Inverse-logarithmic growth of an ultrathin self-formed oxide

Lecturer: Take a manganese oxide film of thickness X growing between a metal that supplies manganese ions and a layer of SiO₂. The premises are these. A fixed potential V drops across the film, higher on the metal side, and the field V/X is uniform. The slow step is the injection of an ion of charge q from the metal into the oxide. The top of the injection barrier lies a distance s, the half-jump distance, beyond the ion's starting place. Every injected ion adds the same volume Ω of oxide.

Student: Where does the thickness enter the rate?

Lecturer: Through the barrier. On its way to the barrier top the ion moves a distance s along the field, which lowers the barrier from W to W − qsV/X. With N starting sites per area and an attempt frequency ν, the Boltzmann factor gives

dX/dt = NΩν exp[−(W − qsV/X)/(kT)] = u exp(X₁/X),

u = NΩν exp[−W/(kT)],   X₁ = qsV/(kT).

Here k is Boltzmann's constant, T the absolute temperature, and u and X₁ are constant during growth. I write z = X₁/X, so a film thin compared with X₁ has large z. The claim is that for X ≪ X₁ the time needed to reach X is

t ≈ Q(X), with Q(X) = [X²/(uX₁)] exp(−X₁/X),

in the sense that t/Q tends to 1 as X/X₁ tends to 0.

Student: I object to u. At V = 0 your law says the film grows at the rate u with no field to drive it.

Lecturer: The law counts forward jumps. Suppose the reverse stream also equals u at zero field, and the field raises its barrier by the same qsV/X. The net rate is then u(e^z − e^(−z)), which vanishes at V = 0. Dropping the reverse stream drops a fraction e^(−2z) of the forward one, and that fraction tends to 0 in the limit we want.

FIRST DERIVATION: ADD UP THE TIME SPENT AT EACH THICKNESS

Lecturer: The rate depends on X alone, so the variables separate. Growth from zero thickness takes

t = (1/u) ∫₀^X exp(−X₁/X′) dX′.

Student: The field is infinite at X′ = 0. Why does that not ruin the integral?

Lecturer: An infinite rate means no time spent. The integrand is the reciprocal rate, and exp(−X₁/X′) goes to 0 as X′ goes to 0. Now put y = X₁/X′, so that dX′ = −X₁ dy/y². The limits 0 and X become ∞ and z, and the minus sign reverses them:

t = (X₁/u) ∫_z^∞ e^(−y)/y² dy.

Next measure y from its lower limit, y = z + w:

t = (X₁/u) (e^(−z)/z²) J(z),   J(z) = ∫₀^∞ e^(−w)/(1 + w/z)² dw.

Since X₁/(uz²) = X²/(uX₁), the factor in front of J is Q. Hence t = Q J(z), with no approximation after the rate law.

Student: Now you will set w/z to zero because z is large. But w runs to infinity, so w/z is not small everywhere.

Lecturer: Then we bound the integrand for every w. The function (1 + w/z)^(−2) is convex in w and lies above its tangent at w = 0. For w > 0 it also lies below 1:

1 − 2w/z < 1/(1 + w/z)² < 1.

Multiply by e^(−w) and integrate. Both ∫₀^∞ e^(−w) dw and ∫₀^∞ w e^(−w) dw equal 1, so

1 − 2/z < J(z) < 1.

As z grows, J is squeezed to 1 and t/Q tends to 1. That completes the first derivation.

Student: Can I see why the prefactor is X²/X₁ and not simply X?

Lecturer: Step back from X by a small distance d. To first order in d the exponent X₁/X′ increases by X₁d/X², so the reciprocal rate falls by a factor e when d = X²/X₁. The formula Q is this length divided by the present growth rate u e^z. Most of the elapsed time therefore belongs to the last slice of thickness, whose width is a fraction 1/z of the film.

SECOND DERIVATION: FOLLOW THE RECIPROCAL RATE IN TIME

Student: You promised an independent route. Another substitution in the same integral will not persuade me.

Lecturer: This one evaluates no integral over an exponential. Define the reciprocal rate

S = 1/(dX/dt) = (1/u) exp(−X₁/X),

and ask how it changes in time. By the chain rule,

dS/dt = (dS/dX)(dX/dt) = (X₁/X²) S · (1/S) = X₁/X².

The exponential has cancelled. If the slope X₁/X² had kept its present value since the start, S would equal tX₁/X², and the elapsed time would be SX²/X₁. That combination is Q.

Student: The slope was not constant. X was smaller earlier, so the slope was larger.

Lecturer: So we let Q correct itself. Differentiate Q = SX²/X₁ along the growth:

dQ/dt = (X²/X₁)(dS/dt) + (2XS/X₁)(dX/dt) = 1 + 2X/X₁.

The first term uses dS/dt = X₁/X², and the second uses S dX/dt = 1. Q is thus a clock that runs fast by the fraction 2X/X₁.

Student: Before you integrate from zero thickness, show me that the film leaves zero thickness in a finite time.

Lecturer: Start at some X₀ > 0. The clock Q runs faster than real time, so the time from X₀ to X is less than Q(X) − Q(X₀), which is less than Q(X). That bound does not depend on X₀, so it survives when X₀ goes to 0. Since Q(0) = 0, we may integrate from the start:

Q(X) = t + (2/X₁) ∫₀^t X(t′) dt′.

The film thickens steadily, so X(t′) lies between 0 and the final X. The last term therefore lies between 0 and 2Xt/X₁:

t < Q < t(1 + 2/z),

or, rearranged,

1/(1 + 2/z) < t/Q < 1.

Both ends tend to 1 for X ≪ X₁. The second derivation gives the same formula.

Student: Do the two error bounds agree?

Lecturer: They are compatible but not identical. The product (1 − 2/z)(1 + 2/z) = 1 − 4/z² is less than 1, so 1 − 2/z is smaller than 1/(1 + 2/z). The second route gives the tighter lower bound.

FROM TIME TO THICKNESS

Student: The result is called inverse-logarithmic, yet you have given me a time with X in two places.

Lecturer: Take the logarithm of t = QJ, written as t = (X₁/u) e^(−z) J/z²:

z + 2 ln z − ln J = L,   L = ln[X₁/(ut)].

Divide by z. Since (ln z)/z and (ln J)/z vanish as z grows, L/z tends to 1. To leading order

1/X ≈ (1/X₁) ln[X₁/(ut)].

The reciprocal thickness falls linearly with ln t.

Student: The logarithm becomes zero at t = X₁/u. Does the thickness blow up there?

Lecturer: No. The limit X ≪ X₁ is the limit t ≪ X₁/u, so that point lies outside the premises. You can also keep the 2 ln z. Setting t = Q gives z²e^z = X₁/(ut). Take the square root and halve it:

(z/2) e^(z/2) = ½ √[X₁/(ut)].

The Lambert function W₀, the positive solution of W₀(x) exp[W₀(x)] = x for x > 0, then gives

X ≈ X₁ / {2W₀(½ √[X₁/(ut)])}.

Student: So the film saturates.

Lecturer: It has no final thickness, because dX/dt stays above u. What is small while X ≪ X₁ is the relative gain. Using t = QJ and Q = X e^(−z)/(uz),

d ln X/d ln t = (t/X) u e^z = J/z < 1/z.

For large z, a given percentage increase in time buys a much smaller percentage increase in thickness. That is the precise meaning of near-saturation here.

Student: X₁ is inversely proportional to T. Does heating make the film thinner?

Lecturer: You have to follow u as well. Write u = u∞ exp[−W/(kT)] with u∞ = NΩν independent of temperature. The leading-order thickness becomes

X ≈ qsV / {W + kT ln[X₁/(u∞t)]}.

At fixed t, the derivative of the denominator with respect to T is k{ln[X₁/(u∞t)] − 1}, where the −1 comes from the 1/T inside X₁. It is negative when u∞t > X₁/e, with e the base of natural logarithms. Under that condition the denominator shrinks on heating and the leading-order film is thicker.

NUMBERS FOR A MODEL FILM

Student: Put in a temperature and a voltage.

Lecturer: Take 350 °C and V = 0.5 V. I assume an ion charge of 2 elementary charges, a half-jump distance s = 0.2 nm and u = 10⁻⁷ nm/s. What follows belongs to this model film. We get

X₁ = 3.72 nm,   X₁/u = 3.72 × 10⁷ s.

To avoid the approximation t = Q, integrate the first route's y-integral by parts:

t = (X₁/u)[e^(−z)/z + Ei(−z)],   Ei(−z) = −∫_z^∞ e^(−y)/y dy.

Solving for z at two times gives

after 360 s:  z = 7.34, X = 0.507 nm;
after 3600 s:  z = 5.54, X = 0.672 nm.

The time has grown by a factor 10, the thickness by a factor 1.32.

Student: With z that modest, how far off is your formula?

Lecturer: At the later time t/Q = 0.757. The first route demands a value between 0.639 and 1, the second a value between 0.735 and 1. For the thickness, the Lambert form gives 0.648 nm and the bare logarithm gives 0.403 nm. Both lie below the 0.672 nm of the full integral, and the Lambert form is the closer one. The reverse stream, in the symmetric model we described, is a fraction 1.54 × 10⁻⁵ of the forward stream.

The plot below shows the thickness against time, on a logarithmic time axis, for the same model film at 350 °C and 0.5 V, with q, s and u held at the values above. The Lambert form stays close to the full integral at early times and falls gradually further below it as the film thickens, while the bare logarithm lies well below both throughout.

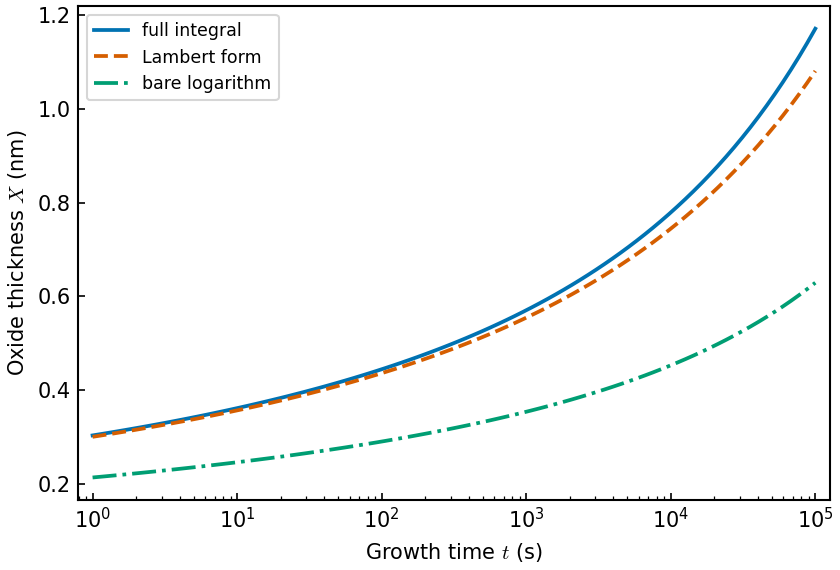

Student: My last objection is geometric. The barrier top lies at a distance s inside the oxide. What if the film is thinner than s?

Lecturer: Then the barrier lowering qsV/X has lost its meaning, so the premises require X > s. Because X/s = (qV/kT)/z, this is the condition z < qV/(kT), and here qV/(kT) = 18.6. Together, X ≪ X₁ and X > s require 1 ≪ z < qV/(kT), and both of our times satisfy this upper limit. The stretch below X = s hardly affects the clock: the law assigns it less than Q(s) = 8.78 × 10⁻⁴ s. If growth starts at X = s instead of zero, the time to a later thickness changes by less than that.

WHAT EACH ROUTE ASSUMES

Student: Then separate the assumptions for me. What do the routes share?

Lecturer: They share the rate law and all that stands behind it: injection as the slow step, a fixed V, a uniform field, one barrier with one half-jump distance, constant temperature, forward jumps alone, and a thickness treated as continuous. They also share the start from zero thickness and the limit X ≪ X₁. Since both begin with the rate law, their agreement does not test it.

Student: And the first route by itself?

Lecturer: It assumes that the rate is a function of thickness alone, so that dt and dX can be separated. It then needs the reciprocal rate to be integrable down to zero thickness, which the factor exp(−X₁/X′) ensures. The limit comes from bounding an integrand for every w.

Student: And the second?

Lecturer: It assumes that u and X₁ do not change in time, since otherwise dS/dt would contain further terms. It needs X(t) to be differentiable and increasing, which the positive rate supplies. The limit comes from a clock that runs fast by a bounded fraction.

Student: So a slip in the substitution y = X₁/X′ would not pass into the second route, and a slip in the chain rule would not pass into the first.

Lecturer: Yes, and both arrive at t ≈ [X²/(uX₁)] exp(−X₁/X) for X ≪ X₁, with X₁ = qsV/(kT).